\section*{Conventions}

The density of the radical is $n$, its diffusivity $D$, its mass $m$ and its mean thermal speed $\bar v=\sqrt{8k_BT/(\pi m)}$. The loss probability $\gamma$, with $0<\gamma\le 1$, is the fraction of the radicals striking a wall that do not return as radicals; an atom that recombines and leaves in a molecule counts as lost. The chamber has volume $V$ and wall area $A$, and $\gamma$ has one value on the whole wall. The gas has uniform temperature and no flow, and $D$ is constant. The wall loss frequency is the decay frequency $k$ of the slowest-decaying density mode when radicals are neither made nor lost in the volume. The series-resistance estimate of $k$ is written $k_w$.

\section*{Problem 1 (5 points): The condition at the wall}

Let $u$ be the velocity component normal to the wall, positive towards it, and let $s^2=k_BT/m$. Next to the wall the distribution of $u$ is taken to first order in its anisotropy,
\begin{equation}
f(u)=\frac{n}{s\sqrt{2\pi}}\,e^{-(u/s)^2/2}\,(1+bu).
\end{equation}
Find the net flux $\Gamma$ into the wall in terms of $n$, $\bar v$ and $\gamma$.

\subsection*{Solution}

The flux towards the wall is the integral of $uf$ over $u>0$. Since $\bar v/4=s/\sqrt{2\pi}$,
\begin{equation}
J_+=\int_0^\infty u f\,du=\frac{n\bar v}{4}+\frac{nbs^2}{2}.
\end{equation}
The flux away from the wall, counted as positive, follows from the integral over $u<0$:
\begin{equation}
J_-=\frac{n\bar v}{4}-\frac{nbs^2}{2}.
\end{equation}
The net flux is $\Gamma=J_+-J_-=nbs^2$, and the sum is $J_++J_-=n\bar v/2$.

The wall returns the fraction $1-\gamma$, so $J_-=(1-\gamma)J_+$. The sum then gives $(2-\gamma)J_+=n\bar v/2$, and the difference gives $\Gamma=\gamma J_+$. Hence
\begin{equation}
\Gamma=wn,\qquad w=\frac{\gamma\bar v}{2(2-\gamma)} .
\end{equation}
The factor $2-\gamma$ arises because the net drift raises the flux towards the wall above $n\bar v/4$. With Fick's law, and with $\partial/\partial\nu$ the derivative along the outward normal, the wall condition becomes
\begin{equation}
-D\,\frac{\partial n}{\partial \nu}=wn .
\end{equation}

\section*{Problem 2 (5 points): Decay between two plates}

Radicals fill the gap $-L/2\le x\le L/2$ between two wide parallel plates with the wall condition of Problem 1. Find the equation that fixes $k$, and its limits for small and large $w$.

\subsection*{Solution}

The diffusion equation $\partial n/\partial t=D\,\partial^2n/\partial x^2$ has the even solutions
\begin{equation}
n\propto\cos(qx)\,e^{-kt},\qquad k=Dq^2 .
\end{equation}
At $x=L/2$ the wall condition reads $Dq\sin(qL/2)=w\cos(qL/2)$. With $y=qL/2$ this is
\begin{equation}
y\tan y=H,\qquad H=\frac{wL}{2D},\qquad k=\frac{4Dy^2}{L^2}.
\end{equation}
On $0<y<\pi/2$ the left side rises from zero without bound, so there is one root in this interval. The odd solutions $\sin(qx)$ require $y\cot y=-H<0$ and therefore have $y>\pi/2$. The root below $\pi/2$ thus belongs to the slowest decay.

For $H\to0$, $y\tan y\to y^2$, so $y^2\to H$. For $H\to\infty$, $y\to\pi/2$. The two limits are
\begin{equation}
k\to\frac{2w}{L}\quad(H\to0),\qquad
k\to\frac{\pi^2D}{L^2}\quad(H\to\infty).
\end{equation}
In the first, the surface sets the rate; in the second, transport to the surface does.

\section*{Problem 3 (7 points): Adding the resistances}

Add the reciprocals of the two limiting frequencies to form $1/k_w$. Show that $1/k_w$ is never below the true $1/k$ for the plates, and find the largest relative excess.

\subsection*{Solution}

The sum is
\begin{equation}
\frac1{k_w}=\frac{L^2}{\pi^2D}+\frac{L}{2w}.
\end{equation}
For plates, $V/A=L/2$. With $\Lambda=L/\pi$ and the value of $w$ from Problem 1,
\begin{equation}
\frac1{k_w}=\frac{\Lambda^2}{D}+\frac{2(2-\gamma)V}{A\bar v\gamma}.
\end{equation}
To compare it with the true value, divide by $1/k=L^2/(4Dy^2)$ and use $w=2DH/L$ with $H=y\tan y$:
\begin{equation}
E(y)=\frac{k}{k_w}=\frac{4y^2}{\pi^2}+y\cot y .
\end{equation}
The partial-fraction expansion of the cotangent, with $z=y^2$, gives
\begin{equation}
E-1=\frac{4z}{\pi^2}-2\sum_{j=1}^{\infty}\frac{z}{j^2\pi^2-z}.
\end{equation}
For $0<z<a$ the function $z/(a-z)$ has the second derivative $2a/(a-z)^3>0$. Each term of the sum is therefore convex, and $E-1$ is strictly concave in $z$ on $0\le z\le\pi^2/4$. It vanishes at both ends: $y\cot y\to1$ at $y=0$, while at $y=\pi/2$ the cotangent is zero and $4y^2/\pi^2=1$. A strictly concave function with zero end values is positive in between and has a single maximum.

Numerical maximisation places it at $y=$ 1.15, which corresponds to $H=$ 2.55. There $1/k_w$ exceeds $1/k$ by 5.06\,\%. This is the largest excess for any values of $D$, $L$, $\bar v$ and $\gamma$ within the diffusion model of the plates.

The sum of the two resistances stays close to the true $1/k$ and rises furthest above it near the crossover, where the diffusion term overtakes the surface term. Plotted against $H$ are the two terms and their sum $1/k_w$ for the plates, each divided by the true $1/k$; these ratios depend on $H$ alone.

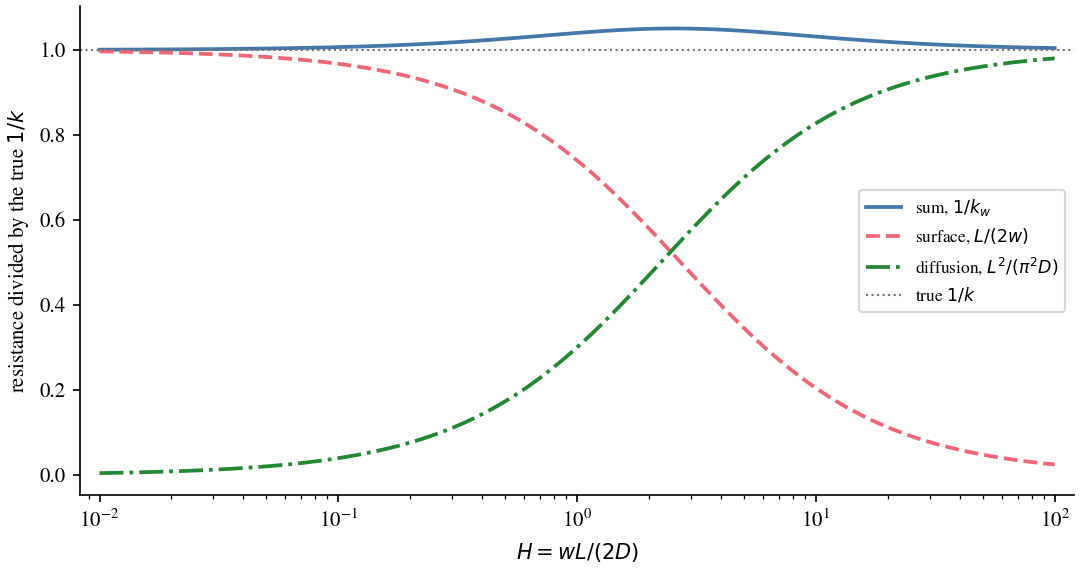

\section*{Problem 4 (6 points): A closed cylindrical chamber}

The chamber is now a cylinder of radius $R$ and height $L$, with the wall condition of Problem 1 on all surfaces. Find the equations for $k$, and show that the series formula has the correct limits for small and large $w$.

\subsection*{Solution}

With $z$ now the height measured from the midplane, the slowest mode is
\begin{equation}
n\propto J_0(q_r r)\cos(q_z z)\,e^{-kt},\qquad k=D(q_r^2+q_z^2).
\end{equation}
Since $J_0'=-J_1$, the wall condition gives one equation for each direction:
\begin{equation}
q_z\tan\frac{q_zL}{2}=\frac wD,\qquad
q_r\frac{J_1(q_rR)}{J_0(q_rR)}=\frac wD .
\end{equation}
The smallest positive root of each is taken.

For $w/D\to\infty$ the density vanishes at the wall. Then $q_zL/2\to\pi/2$ and $q_rR\to j_{01}$, where $j_{01}=$ 2.4048 is the first zero of $J_0$. This limit defines the diffusion length of the chamber:
\begin{equation}
k\to\frac{D}{\Lambda^2},\qquad
\frac1{\Lambda^2}=\frac{\pi^2}{L^2}+\frac{j_{01}^2}{R^2}.
\end{equation}
For $w/D\to0$ both arguments are small, and $J_1(x)/J_0(x)\to x/2$. Hence $q_z^2\to2w/(DL)$ and $q_r^2\to2w/(DR)$, so that
\begin{equation}
k\to w\left(\frac2L+\frac2R\right)=\frac{wA}{V},
\end{equation}
because $A=2\pi R^2+2\pi RL$ and $V=\pi R^2L$. Adding the reciprocals of the two limits yields
\begin{equation}
\frac1{k_w}=\frac{\Lambda^2}{D}+\frac{V}{Aw}
=\frac{\Lambda^2}{D}+\frac{2(2-\gamma)V}{A\bar v\gamma}.
\end{equation}
As $w/D\to0$ the ratio of the first term to the second vanishes; as $w/D\to\infty$ the ratio of the second to the first vanishes. The formula therefore has both limits of the true $k$. Between them it is an interpolation, whose error is found by solving the two equations for $q_z$ and $q_r$.

\section*{Problem 5 (7 points): Cl atoms and anodized aluminium}

A model chamber with anodized-aluminium walls has $R=$ 25 cm and $L=$ 15 cm and holds chlorine at 5 mTorr. The assumed gas temperature is 500 K. All surfaces have the assumed loss probability $\gamma=$ 0.05 for Cl atoms, whose mass is 35.45 amu. At this temperature $D$ is inversely proportional to the pressure $p$, with the assumed product $pD=$ 3 Pa\,m$^2$/s.

(a) Find $k_w$ and the limiting step.
(b) Compare $k_w$ with the decay frequency $k$ of the diffusion model, also for the assumed values $\gamma=$ 0.01 and $\gamma=$ 0.5.
(c) Find the pressure at which the two resistances are equal.
(d) Examine the premises of Problem 1 and of diffusion.

\subsection*{Solution}

\textbf{(a)} The inputs give $D=$ 4.50 m$^2$/s and $\bar v=$ 546 m/s. The geometry gives $\Lambda=$ 4.34 cm and $V/A=$ 4.69 cm. The two resistances are
\begin{itemize}
\item diffusion: $\Lambda^2/D=$ 0.418 ms;
\item surface: $2(2-\gamma)V/(A\bar v\gamma)=$ 6.69 ms.
\end{itemize}
Their sum is 7.11 ms, so $k_w=$ 141 s$^{-1}$. The surface term is more than ten times the diffusion term, so the loss is surface-limited.

\textbf{(b)} Solving the two equations of Problem 4 numerically gives the frequencies $k$ in the table.

\begin{center}
\begin{tabular}{cccc}
$\gamma$ & $k_w$ (s$^{-1}$) & $k$ (s$^{-1}$) & $k_w/k$\\ \hline
0.01 & 28.94 & 28.95 & 0.9997\\
0.05 & 140.7 & 140.8 & 0.9989\\
0.5 & 1072 & 1073 & 0.9984
\end{tabular}
\end{center}

The largest deviation in the table is 0.16\,\%.

\textbf{(c)} At fixed temperature and fixed $\gamma$, the diffusion term is proportional to $p$ and the surface term does not depend on $p$. They are equal at
\begin{equation}
p^*=\frac{(pD)}{\Lambda^2}\,\frac{2(2-\gamma)V}{A\bar v\gamma}.
\end{equation}
For $\gamma=$ 0.05 this gives $p^*=$ 80.0 mTorr. The stated pressure lies below $p^*$, in agreement with (a).

\textbf{(d)} From $\Gamma=nbs^2=wn$ it follows that $b=w/s^2$. At $u=s$ the anisotropic correction in Problem 1 is therefore $bs=w/s=$ 0.0205, which is small compared with unity.

For diffusion, define the mean free path $\lambda$ by $D=\bar v\lambda/3$. Then $\lambda=$ 2.47 cm and $\lambda/\Lambda=$ 0.569. This ratio is not small compared with unity, so the diffusion term is the less secure of the two. It supplies 5.88\,\% of $1/k_w$, and doubling it would lower $k_w$ by 5.56\,\%. The result of (a) thus rests mainly on the surface term and, through it, on the assumed $\gamma$.